Pomeranchuk effect from a Maxwell relation: comments on the steps

Let a metal at fixed electron density have a local repulsion U, a double occupancy D and, at low temperature T, an entropy S = γT per lattice cell. The statements to be derived are

(∂D/∂T)_U = −(∂S/∂U)_T,
D(T) = D(0) − (T²/2) dγ/dU + o(T²),

where o(T²) is a term that vanishes faster than T². When γ grows with U, heating lowers the double occupancy, and an adiabatic increase of U lowers the temperature. This pair of responses is what is meant here by the Pomeranchuk effect.

1. At "the Hubbard model": what is counted, and what is held fixed

Take L equivalent cells, each with one orbital open to N ≥ 2 flavours of electron (N = 2 for spin alone). With n_i the number of electrons in cell i,

H = H₀ + UP,   P = Σ_i n_i(n_i − 1)/2.   (1)

The hopping term H₀ is the same for all flavours and depends on neither U nor T. Its band energies are ε_k, and its density of states ρ(ε), per cell and flavour, has unit integral and zero mean. The repulsion U is an external parameter, set independently of T.

The operator P counts the pairs of electrons that share a cell. For N = 2 it reduces to Σ_i n_i↑ n_i↓. The double occupancy is D = ⟨P⟩/L, written as a capital to keep the letter d for differentials. The free energy F, energy E, entropy S and heat capacity C are taken per cell. The ensemble is canonical: the number n of electrons per cell is fixed in every derivative unless the chemical potential μ is shown instead.

2. At "dF = −S dT + D dU": why non-commuting terms do no harm

With β = 1/(k_B T), define Q = Tr exp(−βH) and F = −(k_B T/L) ln Q. Since H₀ and P need not commute, the exponential has to be differentiated with the order of the factors kept. Expand it in powers of H. The derivative of Hᵐ with respect to U is a sum of m products, each with one factor H replaced by P. The trace is unchanged by a cyclic shift of the factors, so each product has the trace Tr(P Hᵐ⁻¹). Summing the series again gives

∂Q/∂U = −β Tr[P exp(−βH)],

and hence (∂F/∂U)_T = ⟨P⟩/L = D. The change of the eigenstates with U is already contained in this result.

The temperature derivative follows from ∂ ln Q/∂T = ⟨H⟩/(k_B T²). It is (∂F/∂T)_U = (F − E)/T = −S, with E = ⟨H⟩/L. Together,

dF = −S dT + D dU,   dE = T dS + D dU,   (2)

the second form coming from E = F + TS. Thus D dU is the work done on the electrons, per cell, when the repulsion is changed reversibly.

3. At "equate the mixed derivatives": the condition, and the open sign

For finite L and T > 0, Q is a positive analytic function of T and U, so the order of differentiation of F is immaterial. For the infinite lattice we make it a premise that the state lies within one phase, where F has continuous second derivatives. Differentiating D = ∂F/∂U with respect to T, and −S = ∂F/∂T with respect to U, then gives the Maxwell relation

(∂D/∂T)_U = −(∂S/∂U)_T.   (3)

Its content can be read from the direct derivative of the thermal average of P:

(∂D/∂T)_U = (⟨PH⟩ − ⟨P⟩⟨H⟩)/(L k_B T²).   (4)

The right side is a covariance between the energy of an eigenstate and its mean number of pairs. It is negative when, on thermal average, the states of higher energy hold fewer pairs. Unlike a variance, a covariance has no sign by construction, so the sign in (3) has to come from a property of the metal.

The constraint matters as well. By the chain rule,

(∂D/∂T)_U,μ = (∂D/∂T)_U,n + (∂D/∂n)_T,U (∂n/∂T)_U,μ.

A metal connected to a reservoir of electrons has the second term in addition. All results below belong to fixed charge.

4. At "γ is proportional to 1/Z": why no other factor depends on U

Take the infinite lattice first and low temperature afterwards, with three premises.

(a) The metal breaks no symmetry down to T = 0. Its self-energy Σ(ω) is the same for all flavours and independent of k, as in dynamical mean-field theory. Here ω is an energy measured from μ.

(b) The metal is a Fermi liquid. At T = 0, Σ(ω) = Σ(0) + (1 − 1/Z)ω + o(ω), with Σ(0) real and with a quasiparticle weight Z > 0 that is smooth in U. Luttinger's theorem holds, and the leading entropy is that of an ideal Fermi gas of quasiparticles, as in Landau's theory.

(c) The function ρ is continuous and nonzero at the Fermi energy ε_F of the band without interaction.

Insert (b) into the Green function G = 1/[ω + μ − ε_k − Σ(ω)]. Near ω = 0,

G ≈ Z/[ω − Z(ε_k − μ + Σ(0))].

The Fermi surface is therefore the surface ε_k = μ − Σ(0). By Luttinger's theorem it encloses the volume set by n, whatever U is. Since it is a surface of constant ε_k, this requires μ − Σ(0) = ε_F. The quasiparticle energies are

ω_k = Z(ε_k − ε_F),

and their density at the Fermi level is Nρ(ε_F)/Z per cell. The spectral function at ω = 0 carries the extra weight Z of each pole, and so stays at ρ(ε_F) per flavour. The entropy counts each quasiparticle state once, without that weight, and keeps the factor 1/Z.

A state with x = ω/(k_B T) and occupation f = 1/(eˣ + 1) has the entropy k_B s(x), where

s(x) = −f ln f − (1 − f) ln(1 − f) = ln(1 + e⁻ˣ) + x/(eˣ + 1).

The function s is even, because x → −x exchanges f and 1 − f. Each of the two terms in the last form integrates to π²/12 over x > 0, so s integrates to π²/3 over the whole axis. As T → 0 the density of states can be taken at the Fermi level by (c), and dω = k_B T dx gives

S = γT + R(T,U),   γ = γ₀/Z,   γ₀ = (π²/3) k_B² Nρ(ε_F),   (5)

with a remainder R that vanishes faster than T. The constant γ₀ is independent of U because the local self-energy and the fixed density have pinned ε_F.

5. At "integrate over T": the remainder and the energy balance

A small function can have a large derivative, so (5) needs one more premise before it enters (3). We require that (∂R/∂U)/T and ∂R/∂T also tend to zero as T → 0. With a prime for d/dU on γ and Z, equation (3) becomes

(∂D/∂T)_U = −γ′T + o(T).

Integration from 0 to T at fixed U gives

D(T) = D(0) − γ′T²/2 + o(T²),   γ′ = −γ₀Z′/Z².   (6)

The constant D(0) is the ground-state value, which the Maxwell relation leaves undetermined. The double occupancy falls on heating when Z′ < 0. What enters is the slope of γ with U: a large γ that did not change with U would give no T² term.

A falling D means a falling interaction energy UD, while the heat capacity C = T(∂S/∂T)_U ≈ γT is positive. The two facts fit together as follows. Integrating C shows that the total energy rises by γT²/2. The hopping energy ⟨H₀⟩/L = E − UD must then take up the difference. To order T², the changes from T = 0 are

interaction energy: −Uγ′T²/2,
hopping energy: +(γ + Uγ′)T²/2,   (7)
total energy: +γT²/2.

For U > 0 and γ′ > 0, the hopping energy rises by more than the heat supplied.

6. At "raising U cools the metal": which process is meant

Let the electrons exchange no heat with anything else, and let U change slowly enough for them to remain in equilibrium. Then S is constant. Write its differential with the help of (3):

dS = (C/T) dT − (∂D/∂T)_U dU.

Setting dS = 0 gives

(∂T/∂U)_S = (T/C)(∂D/∂T)_U.   (8)

The heat capacity is the variance of H divided by L k_B T², and is positive. The two responses in the Pomeranchuk effect therefore have the same sign, and this conclusion does not use the Fermi-liquid premises.

In the Fermi liquid, insert C ≈ γT and (∂D/∂T)_U ≈ −γ′T. Then (∂ ln T/∂U)_S = −γ′/γ = Z′/Z, and between two values U₁ and U₂ in the same metallic phase

T₂/T₁ = Z(U₂)/Z(U₁)   (9)

to leading order in temperature. Every quasiparticle energy is scaled by the same factor as T, so the occupations f stay as they were, and with them the entropy.

The metal cools although its energy rises: by (2), dE = D dU is positive along this path. The thermal part of the energy, γT²/2 = ST/2, falls in proportion to T. The ground-state energy thus gains both the work done and the thermal energy released.

7. At "Z decreases with U": a calculation that supplies the sign

To obtain a definite Z(U), adopt the Gutzwiller approximation as a further premise, with trial states in which a cell holds at most two electrons. In this approximation the band energies are multiplied by a factor q, which is also the quasiparticle weight, and the energy per cell is

E(D) = −K q(D) + UD,   K = −N ∫ ε ρ(ε) dε over ε < ε_F.   (10)

K is positive, because ρ has zero mean and the band is partly filled.

Normalisation and the density n fix the probabilities of an empty, a singly occupied and a doubly occupied cell:

p₀ = 1 − n + D,   p₁ = n − 2D,   p₂ = D.

There are 1, N and N(N − 1)/2 configurations of these three kinds. A single configuration therefore has the probability w₀ = p₀, w₁ = p₁/N or w₂ = 2p₂/[N(N − 1)].

The Gutzwiller rule assigns a factor √q to each end of a hop. It is the sum of √(w_before w_after) over the ways of adding an electron of a given flavour to a cell, divided by the uncorrelated value √(ν(1 − ν)), where ν = n/N. The electron can enter an empty cell, or a cell occupied by one of the N − 1 other flavours. Hence

√q = [√(w₀w₁) + (N − 1)√(w₁w₂)]/√(ν(1 − ν)),

q = p₁[√(Np₀) + √(2(N − 1)p₂)]²/[n(N − n)].   (11)

Suppose that (10) has its minimum inside the allowed range of D, with positive curvature, so that d²q/dD² < 0. The minimum obeys K dq/dD = U. Differentiating this condition gives dD/dU = 1/(K d²q/dD²). With Z equal to q at the minimum,

Z′ = (dq/dD)(dD/dU) = U/(K² d²q/dD²) < 0 for U > 0.   (12)

This is the required sign. At n = 1 the minimum can be written in closed form. There p₀ = p₂ = D, and (11) reduces to

q = aD(1 − 2D),   a = [√2 + √(N/(N − 1))]².

The constant a equals 8 for N = 2 and is smaller for larger N. Define U_c = aK and u = U/U_c. The condition for the minimum reads 1 − 4D = u, so that for 0 < u < 1

D(0) = (1 − u)/4,   Z = (a/8)(1 − u²),   E(0) = −U_c(1 − u)²/8.   (13)

Both D(0) and Z vanish at U_c, the Mott point of this approximation. From (13), Z′ = −au/(4U_c). With U_c = aK, equations (6) and (9) become

γ′ = γ₀u/(4KZ²),
D(T) − D(0) = −γ₀uT²/(8KZ²),   (14)
T₂/T₁ = (1 − u₂²)/(1 − u₁²).   (15)

For 0 < u < 1 the minimum lies inside the allowed range and has the curvature 4U_c > 0, and (11) is smooth in n there. By the implicit function theorem such a minimum persists in an interval of densities around n = 1. The sign (12), and with it the effect, therefore holds near one electron per cell as well as at it.

8. At "Z is taken at T = 0": a check without the Maxwell relation

If D changes on heating, so does q(D), and it has to be shown that this does not alter the T² coefficient. At n = 1, take as the model's free energy the sum of (10) and the thermal term of a quasiparticle gas with weight q:

Φ(D,T) = −K q(D) + UD − γ₀T²/[2q(D)].   (16)

F is the value of Φ at the local minimum that joins the solution (13) as T → 0. Since ∂Φ/∂D vanishes there, the shift of D drops out of the first derivatives of F, and S = γ₀T/q. The condition for the minimum is

U = K(1 − θ) dq/dD,   θ = γ₀T²/(2Kq²) = S²/(2Kγ₀).

Heating thus acts like a replacement of u by u/(1 − θ):

D = [1 − u/(1 − θ)]/4,   q = (a/8)[1 − u²/(1 − θ)²].   (17)

To lowest order, θ equals θ₀ = γ₀T²/(2KZ²), and D − D(0) = −uθ₀/4. This is (14), now found by minimisation. The mechanism is visible in (16): a smaller D narrows the quasiparticle band, and a narrower band has more entropy at the same temperature.

Expanding the second formula in (17) gives q/Z ≈ 1 − 2u²θ₀/(1 − u²). The feedback on S is of order T³ and leaves the T² term of D unchanged. Within (16), the leading-order formulas require θ₀ ≪ 1 − u². Along an adiabat θ is constant, because it is fixed by S. The adiabat of (16) is therefore T = Sq/γ₀, with q taken from (17) at constant θ.

9. At "within one phase": the competing localised state

At n = 1 the state with D = 0 has one electron in each cell, q = 0 and zero energy. Assume that the flavours in different cells are then independent. This localised state has the entropy S_loc = k_B ln N and the free energy F_loc = −k_B T ln N. To order T², the metal has

F_met = −U_c(1 − u)²/8 − γT²/2.   (18)

On a line U*(T) where the two free energies are equal, their differentials (2) along the line are equal too:

−S_met dT + D_met dU* = −S_loc dT,

dU*/dT = −(S_loc − S_met)/D_met.   (19)

This Clausius–Clapeyron equation takes the place of (3) where D and S jump. While S_met < k_B ln N, the line moves to smaller U as T rises, and F_met − F_loc increases on heating at fixed U. Heating then favours the state with fewer pairs across the transition, as it does within the metal.

Equation (15) needs the metal to have the lower free energy along the whole adiabat. Inserting T = SZ/γ₀ into the two free energies gives

F_met − F_loc = [(1 − u)/8] [−U_c(1 − u) + (aS/γ₀)(1 + u)(k_B ln N − S/2)].

For S < k_B ln N the second bracket increases with u. If it is negative at the largest U of the path, it is negative along the whole path, so one comparison at the end point suffices.

10. Numerical illustration: a model of magic-angle twisted bilayer graphene near one electron per cell

Represent the moiré lattice by (1), with one orbital per moiré cell and an assumed N = 4 flavours, standing for two spins and two valleys. Hold the charge at n = 1. Give the band an assumed constant density of states ρ = 1/W for |ε| < W/2, with an assumed width W = 20 meV. The repulsion has the assumed initial value U₁ = 30 meV and the assumed final value U₂ = 40 meV. The numbers that follow are those of this model under the premises of comments 7 to 9, and are not properties of the real bilayer.

The filled part of the band has the width W/N, so ε_F = −W/2 + W/N and

K = (N − 1)W/(2N) = 7.50 meV,
a = 6.60,   U_c = 49.5 meV,
γ₀/k_B = π²Nk_B/(3W) = 0.0567 K⁻¹.

Equations (13) and (5) give

at U₁: u = 0.606, Z = 0.522, D(0) = 0.0985, γ/k_B = 0.109 K⁻¹;
at U₂: u = 0.808, Z = 0.286, D(0) = 0.0480, γ/k_B = 0.198 K⁻¹.

First heat the metal at U₁ from zero to T₁ = 2 K. The thermal energy k_B T₁ is a fraction 0.066 of the distance ZW/N from the Fermi level to the nearer edge of the quasiparticle band, and θ₀/(1 − u²) = 0.0076. The entropy reaches S = 0.217 k_B per cell, below the localised value of 1.39 k_B.

By (14), γ′/k_B = 0.00421 K⁻¹ meV⁻¹, and the double occupancy falls by 7.25 × 10⁻⁴, which is 0.74 percent of D(0). By (7), the interaction energy per cell falls by 0.0217 meV and the hopping energy rises by 0.0405 meV. The difference, 0.0187 meV, is the heat supplied.

Now isolate the electrons and raise the repulsion reversibly from U₁ to U₂. Equation (15) gives T₂ = 1.10 K, and at the end of the path θ₀/(1 − u²) = 0.014. There F_met = −0.238 meV lies below F_loc = −0.131 meV, so by comment 9 the metal has the lower free energy throughout both steps.

The repulsion U is raised at constant entropy in the figure, which shows the temperature of the metal from the starting point U₁ = 30 meV, T₁ = 2 K, for n = 1, N = 4 and W = 20 meV. The leading-order temperature (15) falls in proportion to Z, and the adiabat from (17), which keeps the feedback of D on q, lies only slightly below it. The leading-order adiabat reaches F_met = F_loc at U = 44.2 meV, beyond U₂; to the right of that line the localised state has the lower free energy.

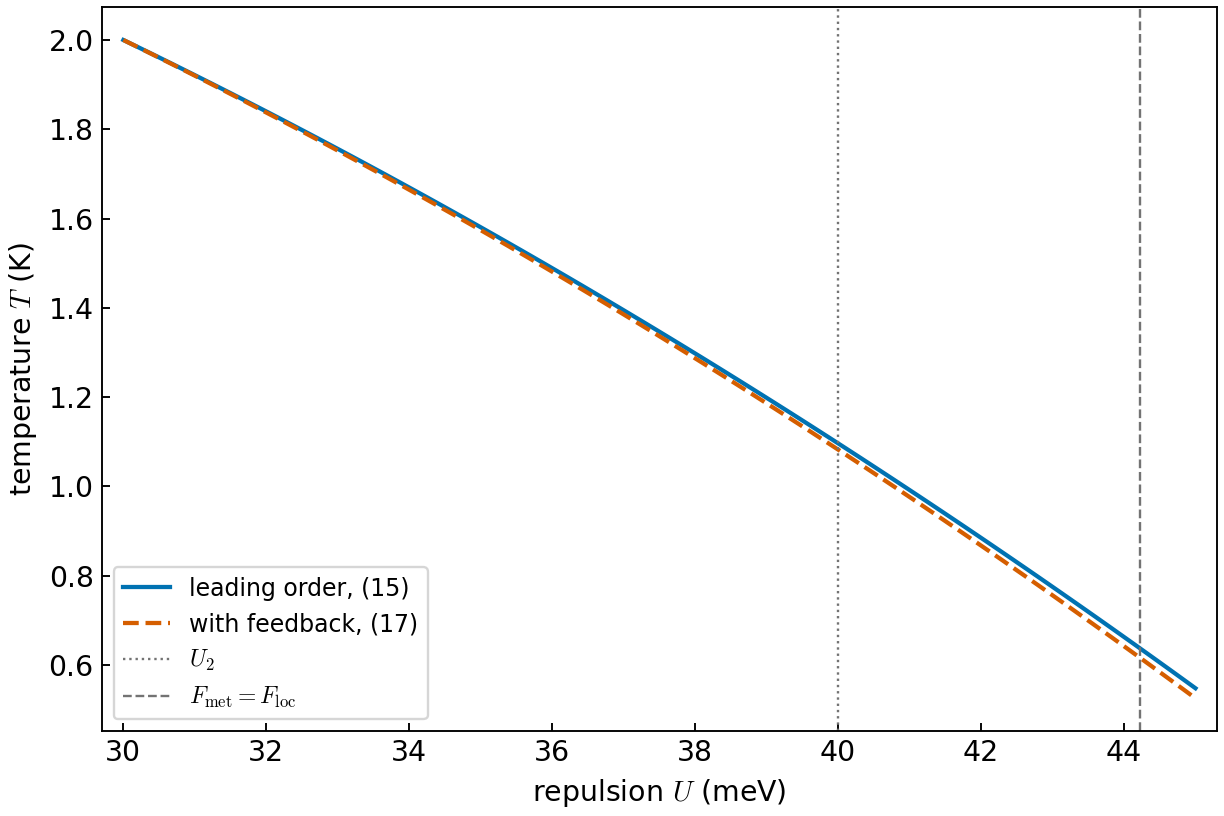

Solving (17) with the feedback of D on q retained gives θ = 0.00484, a fall in D of 7.37 × 10⁻⁴ on heating, and a final temperature of 1.08 K. The last two values differ from the leading-order results by 1.6 and 1.3 percent. To leading order, the model metal loses double occupancy when it is warmed to 2 K, and it cools from there to 1.10 K when its repulsion is raised adiabatically from 30 to 40 meV.